# Appendix A. Gate capacitance of an aligned nanotube array from one and two charge modes

## A.1 Premises and general statement

A planar gate at zero potential occupies $y\le 0$, and a uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ (SI units) fills $y>0$. Infinitely long parallel tubes of radius $r$ have their axes at $x=nS$, $y=h$, for all integers $n$. They touch neither the gate nor one another, so $r<h$ and $2r<S$. Each tube is a classical conductor at the electrostatic potential $V$ and carries a surface charge $\lambda$ per unit length. The field vanishes as $y\to\infty$.

The electrostatic capacitance per unit length of one tube is $C=\lambda/V$. We express it through the dimensionless inverse capacitance $L=2\pi\varepsilon/C$. The general statement to be established is

$$
C\simeq\frac{2\pi\varepsilon}{\ln\left[\dfrac{S}{\pi r}\sinh\dfrac{2\pi h}{S}\right]},\qquad r\ll S,\quad r\ll h. \tag{A1}
$$

A model with one charge mode per tube gives (A1) as an equality. A second mode gives a correction in closed form, and two bounds connect both models to the conducting array. The abbreviations are

$$
k=\frac{\pi}{S},\qquad \rho=\frac{\pi r}{S},\qquad u=\frac{2\pi h}{S},\qquad \delta=\frac{\rho}{u}=\frac{r}{2h}.
$$

## A.2 The energy of a periodic surface charge

The interior of a conductor is free of field, so it may be filled with the surrounding dielectric without changing the solution. The surface charges then interact through the Green function of a uniform half-space. With $z=x+iy$ and a bar for complex conjugation, a row of line charges $\lambda$ at the points $z'+nS$ produces the potential $\lambda g/(2\pi\varepsilon)$, where

$$
g(z,z')=\ln\left|\frac{\sin k(z-\bar z')}{\sin k(z-z')}\right|. \tag{A2}
$$

This function has period $S$, vanishes on the gate and tends to a constant as $y\to\infty$. It behaves as minus the logarithm of the distance near each charge and is harmonic elsewhere above the gate. It therefore meets all the conditions of the problem, and it is symmetric in $z$ and $z'$.

On the central tube put $z=ih+w$ and $z'=ih+w'$, with $w=re^{i\theta}$ and $w'=re^{i\theta'}$. Let the charge per unit length in the interval $d\theta$ be $\lambda f(\theta)\,d\theta/2\pi$. Single angle brackets denote an average over one angle and double brackets an average over both, so $\langle f\rangle=1$. The energy per unit length of one tube is

$$
U=\frac{\lambda^2}{4\pi\varepsilon}\,\mathcal L[f],\qquad 
\mathcal L[f]=\langle\!\langle f(\theta)\,g\,f(\theta')\rangle\!\rangle. \tag{A3}
$$

By Thomson's theorem, the equilibrium distribution $f_*$ on a conductor minimises the energy at fixed charge. At equilibrium $U=\lambda^2/2C$, so $L=\mathcal L[f_*]$. Any restricted family of distributions thus gives an upper bound on $L$ and a lower bound on $C$.

To evaluate (A3), separate the interaction of the tube with itself:

$$
g=-\ln\frac{|w-w'|}{r}+R(w,w'),\qquad 
-\ln\frac{|w-w'|}{r}=\sum_{m=1}^{\infty}\frac{\cos m(\theta-\theta')}{m}, \tag{A4}
$$

$$
R(w,w')=\ln\left|\sin k(2ih+w-\bar w')\right|-\ln\left|\frac{\sin k(w-w')}{k(w-w')}\right|-\ln\rho. \tag{A5}
$$

The first sine has no zero for $|w|,|w'|\le r$, because $r<h$. The quotient in the second term has none, because $2r<S$. Hence $R$ is harmonic in each argument throughout the cross-section of the tube.

## A.3 One mode

The smallest model has one basis function, the uniform charge $f=1$. Every term of the Fourier series in (A4) then averages to zero. The mean value theorem for harmonic functions, applied to $w$ and to $w'$ in turn, replaces the double average of $R$ by $R(0,0)$. Since $|\sin iu|=\sinh u$,

$$
L_1=\ln\frac{\sinh u}{\rho},\qquad 
C_1=\frac{2\pi\varepsilon}{L_1}=\frac{2\pi\varepsilon}{\ln\left[\dfrac{S}{\pi r}\sinh\dfrac{2\pi h}{S}\right]}. \tag{A6}
$$

No expansion in $r/S$ or $r/h$ has been made. The right-hand side of (A1) is the capacitance of the one-mode model for every geometry with $r<h$ and $2r<S$.

Euler's product $\sinh u/u=\prod_{n\ge1}\left(1+u^2/n^2\pi^2\right)$ separates the tube from its neighbours:

$$
L_1=\ln\frac{2h}{r}+\Delta,\qquad 
\Delta=\ln\frac{\sinh u}{u}=\sum_{n=1}^{\infty}\ln\left(1+\frac{4h^2}{n^2S^2}\right). \tag{A7}
$$

The term $\ln(2h/r)$ comes from the central tube and its image in the gate. Term $n$ of the sum comes from the two tubes at $x=\pm nS$, whose images lie at the distance $(n^2S^2+4h^2)^{1/2}$ from the central axis. Each term is positive: the neighbours raise the potential at fixed charge and so lower the capacitance. This is the mutual screening. From $\ln(1+t)<t$ for $t>0$ and $\sum_{n\ge1} n^{-2}=\pi^2/6$,

$$
0<\Delta<\frac{u^2}{6}=\frac{2\pi^2}{3}\,\frac{h^2}{S^2}. \tag{A8}
$$

## A.4 Two modes

A second mode lets the charge move around the circumference. The mirror symmetry $x\to-x$ excludes $\cos\theta$, so the lowest harmonic available is $\sin\theta$. Take

$$
f=1+2a\sin\theta .
$$

The centroid of this charge lies at the height $h+ar$. With $P_{ij}$ the matrix elements of $g$ in the basis $(1,\,2\sin\theta)$, the functional is

$$
\mathcal L=P_{11}+2aP_{12}+a^2P_{22},\qquad P_{11}=L_1 .
$$

For a function harmonic in the disc, the average of its product with $2\sin\theta$ over the circle equals $r$ times its vertical derivative at the centre. It is therefore enough to know $R$ on the vertical diameter, $w=i\eta$ and $w'=i\eta'$:

$$
R=\ln\sinh k(2h+\eta+\eta')-\ln\frac{\sinh k(\eta-\eta')}{k(\eta-\eta')}-\ln\rho .
$$

The second term begins with $-k^2(\eta-\eta')^2/6$. At $\eta=\eta'=0$ this gives $\partial_{\eta'}R=k\coth u$ and $\partial_\eta\partial_{\eta'}R=k^2(1/3-1/\sinh^2u)$. The series in (A4) contributes nothing to $P_{12}$, and its $m=1$ term contributes 1 to $P_{22}$. Thus

$$
P_{12}=\rho\coth u,\qquad 
P_{22}=1+\rho^2\left(\frac13-\frac{1}{\sinh^2u}\right). \tag{A9}
$$

Because $\rho/\sinh u<\delta<1/2$, we have $P_{22}>3/4$, and the quadratic has a minimum. It lies at $a=-P_{12}/P_{22}$ and has the value

$$
L_2=L_1-\frac{\rho^2\coth^2u}{1+\rho^2\left(\dfrac13-\dfrac{1}{\sinh^2u}\right)}. \tag{A10}
$$

The coefficient $a$ is negative: the charge shifts towards the gate, and the capacitance rises. The inequality $\coth t<1+1/t$ for $t>0$ gives $L_1-L_2<\tfrac43(\rho+\delta)^2$. The correction from the second mode is of second order in $r/S$ and $r/h$.

## A.5 Comparison with the conducting array

Thomson's theorem gives $L\le L_2\le L_1$. For a bound from the other side, consider the potential of the uniform charge on the tube surface, in units of $\lambda/2\pi\varepsilon$. By (A4) and the mean value theorem it is

$$
\psi(\theta)=R(w,0)=\ln\left|\frac{\sin k(2ih+w)}{\sin kw}\right| .
$$

In the same units the equilibrium charge produces the constant potential $L$ on the tube. The symmetry of $g$ then gives $\langle f_*\psi\rangle=L$. For $V>0$ the maximum principle confines the potential in the dielectric between 0 and $V$, so the field points out of the tube and $f_*\ge0$. Hence $L$ is a weighted mean of $\psi$ and cannot lie below the minimum of $\psi$.

For complex $\zeta$ one has $|\sin\zeta|\ge\sinh|\mathrm{Im}\,\zeta|$ and $|\sin\zeta|\le\sinh|\zeta|$. Applying the first inequality to the numerator of $\psi$ and the second to its denominator yields

$$
L_-\equiv\ln\frac{\sinh(u-\rho)}{\sinh\rho}\le L\le L_2\le L_1. \tag{A11}
$$

The width of this interval is the sum of $\ln[\sinh u/\sinh(u-\rho)]$ and $\ln(\sinh\rho/\rho)$. The first is less than $\rho\coth(u-\rho)$, and the second is less than $\rho^2/6$ by the argument that gave (A8). Using the bound on the hyperbolic cotangent once more,

$$
0\le L_1-L<\frac{\pi r}{S}+\frac{r}{2h-r}+\frac{\pi^2r^2}{6S^2}. \tag{A12}
$$

The relative error of the one-mode capacitance is $1-C_1/C=(L_1-L)/L_1$, and $L_1>\ln2$ by (A7). The error therefore tends to zero as $r/S$ and $r/h$ tend to zero, whatever the ratio $h/S$. This proves (A1) and shows that its right-hand side is a lower bound on $C$.

## A.6 The sparse array and the isolated tube

Let $S\to\infty$ at fixed $r$ and $h$, so that $u\to0$ with $\rho=\delta u$. Then $P_{12}\to\delta$ and $P_{22}\to1-\delta^2$, and

$$
L_1(\infty)=\ln\frac{2h}{r},\qquad 
L_2(\infty)=\ln\frac{2h}{r}-\frac{\delta^2}{1-\delta^2},\qquad 
a(\infty)=-\frac{\delta}{1-\delta^2}. \tag{A13}
$$

The isolated conducting tube can be solved without a mode expansion. Place a line charge at the height $b=(h^2-r^2)^{1/2}$ and its image at $-b$. On the tube surface $|z\mp ib|^2=2(h\mp b)(h+r\sin\theta)$, so the ratio of the two distances is constant and the surface is an equipotential. Its potential gives

$$
L(\infty)=\ln\frac{h+b}{r}=\operatorname{arcosh}\frac hr
=\ln\frac{2h}{r}-\delta^2-\frac32\delta^4+O(\delta^6). \tag{A14}
$$

To leading order, the one-mode value exceeds this by $\delta^2$ and the two-mode value exceeds it by $\delta^4/2$.

The approach to the limit follows from $\ln|\sin\zeta/\zeta|=-\mathrm{Re}\,\zeta^2/6+O(\zeta^4)$. Inserted in (A2), this gives

$$
g=\ln\left|\frac{z-\bar z'}{z-z'}\right|+\frac23k^2yy'+O(k^4).
$$

The first-order change of a minimum equals the perturbation evaluated with the unperturbed minimiser. For either model, and for the conductor,

$$
L(S)=L(\infty)+\frac{2\pi^2}{3}\,\frac{h_c^2}{S^2}+O(S^{-4}), \tag{A15}
$$

where $h_c=\langle fy\rangle$ is the height of the charge centroid of the isolated tube. One mode has $h_c=h$. Two modes have $h_c=h+a(\infty)r=h(1-3\delta^2)/(1-\delta^2)$. The conductor has $h_c=b$, because its exterior field, and hence its dipole moment, is that of the line charge at $b$.

Equation (A15) shows how to recover the isolated tube from two sparse arrays with pitches $S_a<S_b$. The combination

$$
L_{\rm ext}=\frac{S_b^2L(S_b)-S_a^2L(S_a)}{S_b^2-S_a^2} \tag{A16}
$$

cancels the $S^{-2}$ term and leaves $L(\infty)$ with a remainder of fourth order in the inverse pitches.

In the one-mode model, screening removes the fraction $\Delta/L_1$ of the isolated-tube capacitance. By (A8), this fraction is smaller than a chosen tolerance $p$ whenever

$$
S\ge S_p=\pi h\left[\frac{2(1-p)}{3p\,\ln(2h/r)}\right]^{1/2}. \tag{A17}
$$

## A.7 Numbers for a model array

Take a model array with the assumed parameters $r$ = 1 nm, $h$ = 5 nm and $\varepsilon_r$ = 4, for which $\delta$ = 0.10. At a pitch of 100 nm the matrix elements are $P_{11}$ = 2.3190, $P_{12}$ = 0.1033 and $P_{22}$ = 0.9907. The minimum lies at $a$ = -0.1042, with $L_2$ = 2.3082.

For comparison, $L$ of the conducting array is computed by collocation. Twelve line charges are spaced evenly at points $z'_j$ on a circle of radius $r/4$ about the tube axis, and twelve points $z_i$ are taken at the same angles on the tube surface. The equations $\sum_j g(z_i,z'_j)\,q_j=1$ fix the charges $q_j$ in units of $2\pi\varepsilon V$, so that $1/L=\sum_jq_j$. For an isolated tube this procedure reproduces (A14) to better than one part in a million. At the smallest pitch in the table, the use of sixteen charges changes $L$ by less than one part in a million.

The last row of the table uses the closed forms for the isolated tube.

| $S$ (nm) | $L_-$ | $L$ | $L_2$ | $L_1$ | $C_1$ (pF/m) | $1-C_1/C$ (%) |
|---|---|---|---|---|---|---|
| 10 | 3.2722 | 3.50752 | 3.50809 | 3.60443 | 61.7 | 2.69 |
| 20 | 2.5065 | 2.65516 | 2.65525 | 2.68448 | 82.9 | 1.09 |
| 50 | 2.2493 | 2.35466 | 2.35471 | 2.36754 | 94.0 | 0.54 |
| 100 | 2.2103 | 2.30816 | 2.30822 | 2.31898 | 96.0 | 0.47 |
| 200 | 2.2005 | 2.29638 | 2.29643 | 2.30669 | 96.5 | 0.45 |
| $\infty$ | 2.1972 | 2.29243 | 2.29248 | 2.30259 | 96.6 | 0.44 |

Every row obeys (A11). The fraction of the one-mode error that remains after the second mode is added, $(L_2-L)/(L_1-L)$, has a largest value of 0.59 % among these rows.

The capacitance per tube rises with the pitch as the screening weakens, and it levels off towards the value for an isolated tube. The figure shows this for $r$ = 1 nm, $h$ = 5 nm and $\varepsilon_r$ = 4, with the collocation values as points and the three bounds on $C$ that follow from (A11) as curves. The points are indistinguishable from the two-mode curve, the one-mode curve runs slightly below them, and the upper bound $2\pi\varepsilon/L_-$ lies further away, above them.

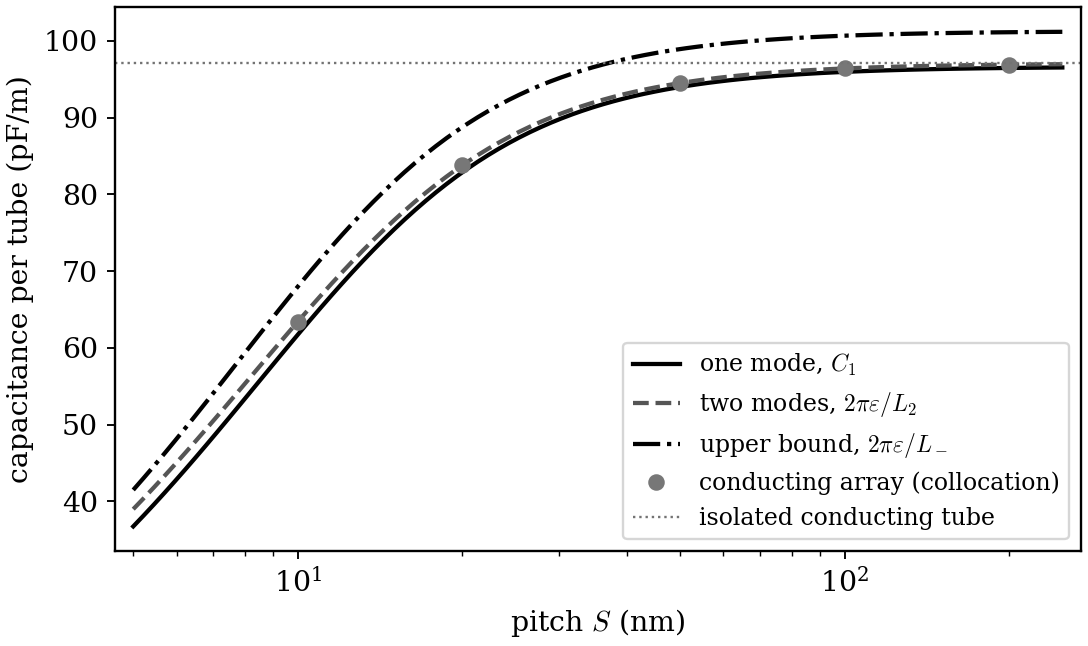

For $p$ = 0.01, the sufficient pitch (A17) is 84.1 nm, and solving $\Delta/L_1=p$ with the full expression (A7) gives 83.9 nm. At 200 nm the collocation result gives $S^2[L(S)-L(\infty)]$ = 157.8 nm². The limiting coefficient in (A15) is 157.9 nm² for the conductor, 157.9 nm² for two modes and 164.5 nm² for one mode.

The extrapolation (A16), applied to the collocation values at 100 nm and 200 nm, gives 2.29245, against $\operatorname{arcosh}(h/r)$ = 2.29243. Applied to the one-mode values it gives 2.30260, against $\ln(2h/r)$ = 2.30259. The sparse limit of (A1) is thus $2\pi\varepsilon/\ln(2h/r)$ = 96.64 pF/m, while the isolated conducting tube has 97.07 pF/m. The remaining difference comes from the redistribution of charge towards the gate, and by (A14) its relative size vanishes as $r/h\to0$.